How much deflection per degree is left in an air-damped tilt sensor with a fixed bandwidth?

QUESTION

I have an open-loop tilt sensor on a chip: a proof mass on springs in an air-filled cavity, with quality factor Q = 0.2. The static deflection per unit acceleration is 1/ω₀², so a softer spring gives more signal, but it also makes the sensor slower. I need a 3 dB bandwidth of 50 Hz.

How are sensitivity and bandwidth tied together at a given Q? How far does the mass move for a tilt of 1°? And if I can live with 25 Hz, how much sensitivity does a softer spring buy me when mass and air damping stay as they are?

ANSWER

The link is the product of the static sensitivity S and the square of the bandwidth ω_B:

S ω_B² = c + √(c² + 1), with c = 1 − 1/(2Q²).

It depends on Q alone and equals 1 at Q = 1/√2. The six problems below build this up and end with your sensor.

Model and conventions: the proof mass m moves along one axis. The spring is linear with constant k > 0. The air exerts a drag −b x′ with a constant b > 0 and adds no spring force. Here x is the displacement of the mass relative to the chip, measured from the position with relaxed springs, and a prime on x is a time derivative. All ω are angular frequencies, and f = ω/(2π). I define ω₀ = √(k/m) and Q = mω₀/b.

PROBLEM 1: What does the sensor respond to, and what is its static sensitivity?

The chip accelerates with a_f along the sensing axis, and gravity has the component g_s along the same axis. Find the equation of motion for x and the displacement under a constant input.

Solution.

The position of the mass in the laboratory is the position of the chip plus x, up to a constant. Its acceleration is therefore a_f + x″. Newton's second law reads

m(a_f + x″) = −kx − bx′ + m g_s.

Divide by m and collect the input on the right:

x″ + (ω₀/Q) x′ + ω₀² x = s, with s = g_s − a_f.

The factor ω₀/Q is b/m, by the definition of Q.

For constant s, the constant solution is x = s/ω₀². Any other solution differs from it by a free motion, which decays because m, b and k are positive. The static sensitivity is thus

S = x/s = 1/ω₀² = m/k.

It has the unit s², which is the same as metres per (m/s²). Damping does not enter it.

For a tilt sensor at rest, a_f = 0. If the positive sensing axis points an angle θ below the horizontal, then g_s = g sin θ and

x = S g sin θ.

PROBLEM 2: How does the response change with frequency?

Let s = s₀ cos ωt. Find the steady amplitude of x relative to its static value, and find when the response has a peak at a nonzero frequency.

Solution.

Write x as the real part of A e^{iωt}. The equation of motion gives

A (ω₀² − ω² + iωω₀/Q) = s₀.

At ω = 0 this is A(0) = s₀/ω₀², in agreement with Problem 1. Now use the scaled variable u = ω²/ω₀². The squared ratio of static to actual amplitude is

D(u) = [A(0)/|A|]² = (1 − u)² + u/Q².

Expand the square and collect the terms in u:

D(u) = u² − 2cu + 1, with c = 1 − 1/(2Q²).

A large D means a weak response. The derivative is D′(u) = 2(u − c), which leaves two cases:

• If c ≤ 0, which means Q ≤ 1/√2, D grows for all u > 0. The response falls steadily with frequency.
• If c > 0, which means Q > 1/√2, D has its minimum 1 − c² at u = c. The amplitude then peaks at 1/√(1 − c²) times its static value.

The value Q = 1/√2 separates the two cases. There c = 0 and D = 1 + u².

PROBLEM 3: Where is the 3 dB edge?

Define ω_B as the frequency at which the amplitude has fallen to 1/√2 of its static value. In decibels this is a drop of 10 log₁₀ 2 = 3.01 dB. Find ω_B, and show that there is one such frequency for every Q, even when the response has a peak.

Solution.

An amplitude ratio of 1/√2 means D = 2. This gives the quadratic equation

u² − 2cu − 1 = 0.

Its roots are c ± √(c² + 1). Their product is −1, so one root is positive and the other is negative. Since u = ω²/ω₀² cannot be negative, the edge is the positive root, which I call P:

ω_B²/ω₀² = P = c + √(c² + 1).

The other root is −1/P, so the quadratic factorises:

D(u) − 2 = (u − P)(u + 1/P).

For 0 ≤ u < P the right side is negative, hence D < 2. For u > P it is positive, hence D > 2. The response therefore stays above 1/√2 of its static value everywhere below ω_B and stays below that level everywhere above it. A peak, if there is one, does not create a second edge.

PROBLEM 4: What is the sensitivity-bandwidth product?

Combine S and ω_B into a quantity that does not contain ω₀. Find its value at Q = 1/√2, its range, and the Q that belongs to a prescribed value.

Solution.

Problem 1 gives S = 1/ω₀², and Problem 3 gives ω_B² = ω₀² P. Multiply them:

S ω_B² = P(Q) = c + √(c² + 1), with c = 1 − 1/(2Q²).

The natural frequency has cancelled. The square on ω_B is needed for this: with the first power one gets S ω_B = √P/ω₀, which still contains ω₀.

Three values follow by insertion:

• Q = 1/2 gives c = −1 and P = √2 − 1.
• Q = 1/√2 gives c = 0 and P = 1.
• Q = 1 gives c = 1/2 and P = (1 + √5)/2.

To find the trend, differentiate. With dc/dQ = 1/Q³,

dP/dQ = [1 + c/√(c² + 1)]/Q³ = P/[Q³ √(c² + 1)] > 0.

So P grows with Q. For Q → 0, c → −∞ and P → 0. For Q → ∞, c → 1 and P → 1 + √2. The product lies between these two limits for every finite Q > 0.

For the inverse relation, set u = P in the quadratic equation of Problem 3, which gives 2c = P − 1/P. Insert c and solve for Q²:

Q² = P/(1 + 2P − P²).

At P = 1 this returns Q² = 1/2.

The design rule at fixed Q is now plain: S = P/ω_B². Halving the bandwidth multiplies the sensitivity by 4, provided that Q is held at its value.

PROBLEM 5: What changes in an overdamped sensor whose air damping is fixed?

Take Q < 1/2.

(a) Bracket ω_B between two simple rates.
(b) Keep m and b fixed and change the spring alone. Find S as a function of ω_B.

Solution.

(a) For the lower bound, insert u = Q² into the quadratic of Problem 3. Because 2cQ² = 2Q² − 1,

D(Q²) − 2 = Q⁴ − 2Q² + 1 − 1 = Q²(Q² − 2) < 0.

By the sign rule of Problem 3, Q² lies below P. Hence ω_B > Qω₀. With the definitions of Q and ω₀, the rate Qω₀ is k/b.

For the upper bound, look at the free motion e^{−pt}. The equation of motion requires p² − (ω₀/Q)p + ω₀² = 0. For Q < 1/2 both solutions are real and positive, and the slower one is

p₁ = ω₀ [1 − √(1 − 4Q²)]/(2Q).

The product of the two rates is p₁p₂ = ω₀². Let r = p₁²/ω₀², so that p₂²/ω₀² = 1/r. The response then splits into two first-order factors:

D(u) = (1 + u/r)(1 + ur).

At u = P the product is 2. The second factor exceeds 1, so the first is less than 2, and P < r. Together:

Qω₀ < ω_B < p₁.

The two bounds merge for small Q, because p₁/(Qω₀) = 2/[1 + √(1 − 4Q²)] → 1 as Q → 0. Therefore P/Q² → 1 in the same limit.

(b) Let Γ = b/m = ω₀/Q. This rate stays fixed when the spring is changed, while Q = ω₀/Γ moves with ω₀. The rule "4 times the sensitivity for half the bandwidth" then no longer applies, since it assumed a fixed Q.

Write the 3 dB condition D = 2 with Γ, after multiplying by ω₀⁴:

(ω₀² − ω_B²)² + Γ²ω_B² = 2ω₀⁴.

This is a quadratic equation for ω₀²:

ω₀⁴ + 2ω_B² ω₀² − ω_B²(ω_B² + Γ²) = 0.

The last term is negative, so there is one positive root:

ω₀² = ω_B [√(Γ² + 2ω_B²) − ω_B].

The sensitivity is its inverse:

S = 1/{ω_B [√(Γ² + 2ω_B²) − ω_B]}.

As ω_B → 0 at fixed Γ, the product S ω_B tends to 1/Γ = m/b. In this limit the sensitivity is inversely proportional to the first power of the bandwidth, and halving the bandwidth doubles S.

PROBLEM 6: Your tilt sensor

The data are Q = 0.2, a bandwidth of 50 Hz and g = 9.81 m/s².

(a) Find the sensitivity-bandwidth product.
(b) Find the natural frequency and the sensitivity.
(c) Find the displacement for a tilt of 1°, and compare it with a sensor of the same bandwidth and Q = 1/√2.
(d) Relax the bandwidth to 25 Hz by softening the spring, with m and b unchanged. Find the new displacement.

Solution.

(a) The damping parameter is c = 1 − 1/(2Q²) = −11.5. Hence

S ω_B² = P = c + √(c² + 1) = 0.0434.

The square root gives ω_B/ω₀ = 0.2083. The bracket of Problem 5 confirms it: the lower bound is Q = 0.2, and the upper bound is p₁/ω₀ = 0.2087.

(b) The required bandwidth is ω_B = 2πf_B = 314 rad/s. The natural frequency must be higher by the factor 1/√P:

ω₀ = ω_B/√P = 1510 rad/s, or f₀ = 240 Hz.

The sensitivity follows from the product:

S = P/ω_B² = 4.40 × 10⁻⁷ s².

For an input equal to the full gravitational acceleration, the mass moves by Sg = 4.31 μm.

(c) At a tilt of 1° the displacement is

x = S g sin θ = 75.3 nm.

A sensor with Q = 1/√2 has P = 1, so its natural frequency equals its bandwidth, 50 Hz. At the same tilt its mass moves by 1.73 μm. The ratio of the two displacements is 1/P = 23.0. This is the price of the low Q at equal bandwidth: the spring has to be stiffer by this factor for the same mass.

(d) The fixed damping rate is Γ = ω₀/Q = 7540 s⁻¹. The new bandwidth is ω_B = 157 rad/s. The formula of Problem 5(b) gives

ω₀ = 1080 rad/s and S = 8.62 × 10⁻⁷ s².

The displacement at 1° becomes 148 nm. The sensitivity has grown by a factor of 1.96, which is less than 2.

The missing part of the factor 4 lies in Q. With the softer spring it has dropped to Q = ω₀/Γ = 0.143, and the product S ω_B² has dropped with it to 0.0213. To gain the full factor 4 at 25 Hz, Q must stay at 0.2. Since Γ = ω₀/Q and ω₀ is then halved, the damping rate b/m has to be halved together with the natural frequency.

How much displacement does a lower bandwidth buy if only the spring is softened, and how much if Q is held? The plot shows x at a tilt of 1° against the bandwidth, once with the damping rate fixed at Γ = 7540 s⁻¹ and once with Q fixed at 0.2. The curves cross at your original 50 Hz, and below it the fixed-Q curve climbs more steeply, so the softer spring alone falls further behind as the bandwidth is lowered.

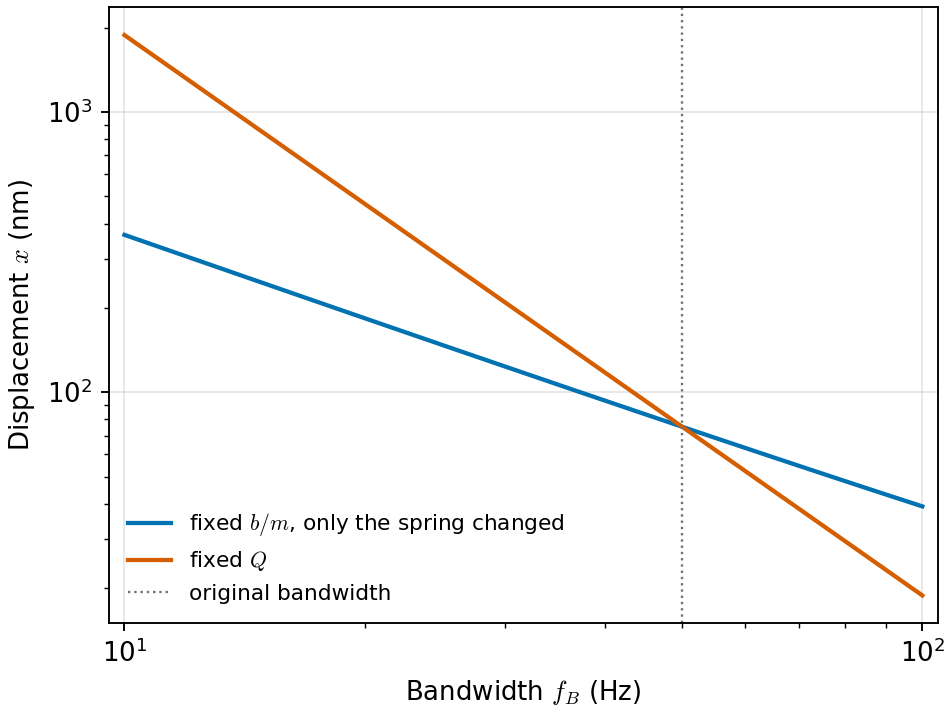

